\section*{Model and conventions}

A boron delta layer in silicon is profiled with 500 eV O$_2^+$ ions. Let $z$ be depth measured from the true layer position, positive towards the bulk. The premises are a layer of zero thickness, a calibrated linear depth scale, and a linear response whose shape does not depend on depth.

The unbroadened response rises with length $L_g$ and falls with length $L_d$:
\begin{equation}
h(z)=\frac{1}{L_g+L_d}
\begin{cases}
e^{z/L_g}, & z<0,\\
e^{-z/L_d}, & z\ge 0.
\end{cases}
\end{equation}
The resolution function $R$ is $h$ convolved with a normalised Gaussian of zero mean and standard deviation $\sigma$. All three lengths are positive, and $\int R\,dz=1$. The beam energy enters the model through the values of these lengths.

Completing the square in the convolution gives
\begin{equation}
\begin{aligned}
R(z)=\frac{1}{2(L_g+L_d)}\Big[
&e^{z/L_g+\sigma^2/2L_g^2}\,
\mathrm{erfc}\,\frac{z/\sigma+\sigma/L_g}{\sqrt2}\\
&+e^{-z/L_d+\sigma^2/2L_d^2}\,
\mathrm{erfc}\,\frac{\sigma/L_d-z/\sigma}{\sqrt2}\Big].
\end{aligned}
\end{equation}

\section*{Moments}

For $-1/L_g<t<1/L_d$ the two exponential pieces integrate to
\begin{equation}
\int h\,e^{tz}dz=\frac{1}{L_g+L_d}\left[\frac{L_g}{1+L_gt}+\frac{L_d}{1-L_dt}\right]
=\frac{1}{(1+L_gt)(1-L_dt)}.
\end{equation}
Convolution multiplies this by the Gaussian factor $e^{\sigma^2t^2/2}$. The logarithm of the product is
\begin{equation}
\begin{aligned}
\ln\!\int R\,e^{tz}dz={}&(L_d-L_g)t+\tfrac12(\sigma^2+L_g^2+L_d^2)t^2\\
&+\tfrac13(L_d^3-L_g^3)t^3+O(t^4).
\end{aligned}
\end{equation}
The coefficients of $t$, $t^2/2!$ and $t^3/3!$ are the centroid, the variance and the third central moment:
\begin{equation}
\bar z=L_d-L_g,\quad
s^2=\sigma^2+L_g^2+L_d^2,\quad
\mu_3=2(L_d^3-L_g^3).
\end{equation}
The Gaussian broadens the profile but leaves $\bar z$ and $\mu_3$ unchanged. It does reduce the magnitude of a nonzero skewness $\gamma=\mu_3/s^3$, through the denominator.

\section*{Dimensional analysis}

Three lengths and one dimension leave two ratios, $a=L_g/L_d$ and $b=\sigma/L_d$. In these variables
\begin{equation}
\frac{\bar z}{L_d}=1-a,\quad
\frac{s}{L_d}=\sqrt{1+a^2+b^2},\quad
\gamma=\frac{2(1-a^3)}{(1+a^2+b^2)^{3/2}}.
\end{equation}
If a change of beam energy multiplies all three lengths by the same factor, $\bar z$ and $s$ scale by that factor and $\gamma$ stays fixed. A changed $\gamma$ therefore shows that the lengths did not scale together.

Since $|L_d^3-L_g^3|<\max(L_g,L_d)^3<s^3$, the model also requires $|\gamma|<2$.

\section*{Small and large regimes}

The centroid is linear in $L_g$ and $L_d$, so it needs no expansion. For the width and skewness, single out one length $P$ and combine the other two into $Q$, so that $s^2=P^2+Q^2$. For $P\ll Q$ the binomial series gives
\begin{equation}
s\simeq Q+\frac{P^2}{2Q},\qquad
s^{-3}\simeq Q^{-3}\left(1-\frac{3P^2}{2Q^2}\right).
\end{equation}
For $P\gg Q$, exchange $P$ and $Q$. Define
\begin{equation}
Q_\sigma^2=L_g^2+L_d^2,\quad Q_g^2=\sigma^2+L_d^2,\quad Q_d^2=\sigma^2+L_g^2.
\end{equation}
With the other two lengths held fixed, the skewness through its first correction is:

\begin{center}
\renewcommand{\arraystretch}{1.6}
\begin{tabular}{ll}
\hline
Limit & $\gamma$ \\
\hline
$\sigma\to0$ & $\mu_3Q_\sigma^{-3}\,(1-3\sigma^2/2Q_\sigma^2)$ \\
$\sigma\to\infty$ & $\mu_3\sigma^{-3}\,(1-3Q_\sigma^2/2\sigma^2)$ \\
$L_g\to0$ & $2L_d^3Q_g^{-3}\,(1-3L_g^2/2Q_g^2)$ \\
$L_g\to\infty$ & $-2\,(1-3Q_g^2/2L_g^2)$ \\
$L_d\to0$ & $-2L_g^3Q_d^{-3}\,(1-3L_d^2/2Q_d^2)$ \\
$L_d\to\infty$ & $2\,(1-3Q_d^2/2L_d^2)$ \\
\hline
\end{tabular}
\end{center}

In the last four rows, the smaller exponential length also enters $\mu_3$ as a cube. That contribution is one order beyond the correction shown.

\section*{Peak position}

Both $h$ and the Gaussian are log-concave, so their convolution is too. Because $R$ is also analytic and not constant, it has a single maximum $z_p$. Setting $R'=0$ gives
\begin{equation}
\frac{e^{z_p/L_g+\sigma^2/2L_g^2}}{L_g}\,
\mathrm{erfc}\,\frac{z_p/\sigma+\sigma/L_g}{\sqrt2}
=\frac{e^{-z_p/L_d+\sigma^2/2L_d^2}}{L_d}\,
\mathrm{erfc}\,\frac{\sigma/L_d-z_p/\sigma}{\sqrt2}.
\end{equation}

\textbf{Small $\sigma$.} Put $z_p=x\sigma$ and let $\sigma\to0$. The exponentials tend to 1, leaving
\begin{equation}
z_p\simeq x_0\sigma,\qquad
\mathrm{erf}\,\frac{x_0}{\sqrt2}=\frac{L_d-L_g}{L_d+L_g}.
\end{equation}

\textbf{Large $\sigma$.} Differentiating the Gaussian in the convolution gives the equivalent condition
\begin{equation}
\int h(u)\,(u-z_p)\,e^{-(u-z_p)^2/2\sigma^2}du=0.
\end{equation}
Expanding the exponential to first order turns this into $\bar z-z_p-\langle(u-z_p)^3\rangle/2\sigma^2\simeq0$, where the average is over $h$. To this order the cubic average may be taken about $\bar z$, where it equals $\mu_3$. Hence
\begin{equation}
z_p\simeq L_d-L_g-\frac{L_d^3-L_g^3}{\sigma^2}.
\end{equation}
The peak thus starts at the layer for $\sigma\to0$ and tends to the centroid for $\sigma\to\infty$.

\section*{Crossovers}

\begin{itemize}
\item \textbf{Width.} The asymptotes $s=Q$ and $s=P$ meet at $P=Q$, where the full width is $\sqrt2\,Q$.
\item \textbf{Skewness against $\sigma$.} The leading forms meet at $\sigma=Q_\sigma$. There $\gamma$ is $2^{-3/2}$ of its value at $\sigma\to0$.
\item \textbf{Sign.} Both $\bar z$ and $\mu_3$ change sign at $L_d=L_g$.
\item \textbf{Peak.} For $L_d\ne L_g$, the line $x_0\sigma$ reaches the centroid shift at $\sigma_p=(L_d-L_g)/x_0$.
\end{itemize}

\section*{Numbers for the boron delta layer}

Take assumed lengths $L_g=0.4$ nm, $L_d=1.0$ nm and $\sigma=0.8$ nm. The results below belong to this model and are not measured properties of the boron profile.

The centroid shift is 0.600 nm, the width $s$ is 1.34 nm, and $\mu_3$ is 1.87 nm$^3$. The skewness is 0.775. The variance shares of $\sigma$, $L_g$ and $L_d$ are 35.6\%, 8.89\% and 55.6\%.

For a layer at a true depth of 20 nm, the centroid appears at 20.60 nm and the peak at 20.30 nm. Reading the layer depth from either one requires its own correction.

The width crossovers are $Q_\sigma=1.08$ nm, $Q_g=1.28$ nm and $Q_d=0.894$ nm. The model therefore lies on the small side for $\sigma$ and $L_g$, and on the large side for $L_d$. The peak crossover is $\sigma_p=1.06$ nm.

The choice of regime matters:
\begin{itemize}
\item The small-$L_g$ form gives $\gamma=0.952$ at leading order and 0.813 with its correction. The correction moves the estimate towards the full value.
\item The large-$\sigma$ form with its correction gives −6.28, which has the wrong sign. It has been used on the wrong side of $Q_\sigma$.
\end{itemize}

Varying $\sigma$ through two further assumed values, with $L_g$ and $L_d$ fixed, gives:

\begin{center}
\begin{tabular}{cccc}
\hline
$\sigma$ (nm) & $s$ (nm) & $\gamma$ & $z_p$ (nm) \\
\hline
0.2 & 1.10 & 1.42 & 0.102 \\
0.8 & 1.34 & 0.775 & 0.302 \\
3.2 & 3.38 & 0.0486 & 0.533 \\
\hline
\end{tabular}
\end{center}

Down the table, the skewness falls and the peak moves towards the centroid, while the centroid shift stays at 0.600 nm.

The peak position $z_p$ is plotted against $\sigma$ on logarithmic axes, with $L_g=0.4$ nm and $L_d=1.0$ nm held fixed. It follows the line $x_0\sigma$ at small $\sigma$ and levels off towards the centroid shift at large $\sigma$. The two limiting forms cross at $\sigma_p=1.06$ nm, where the full result lies below both.

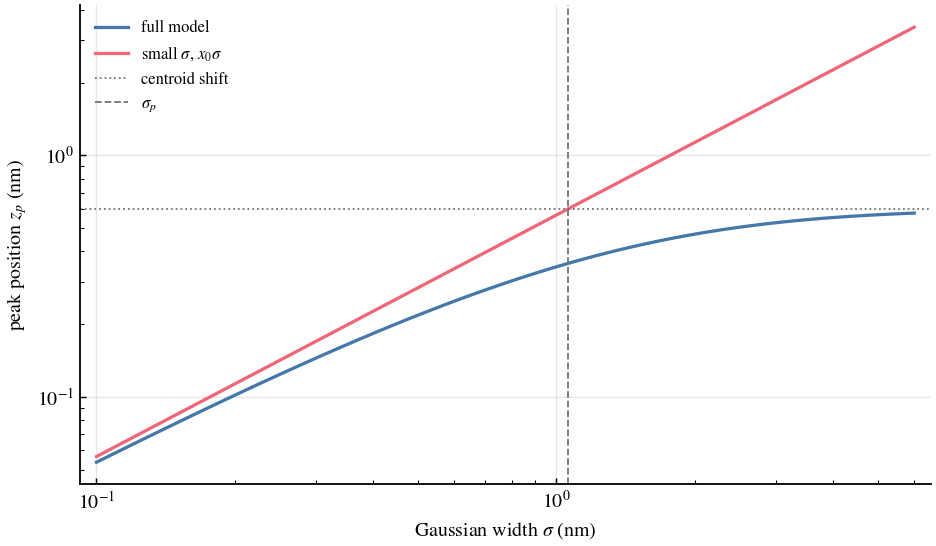

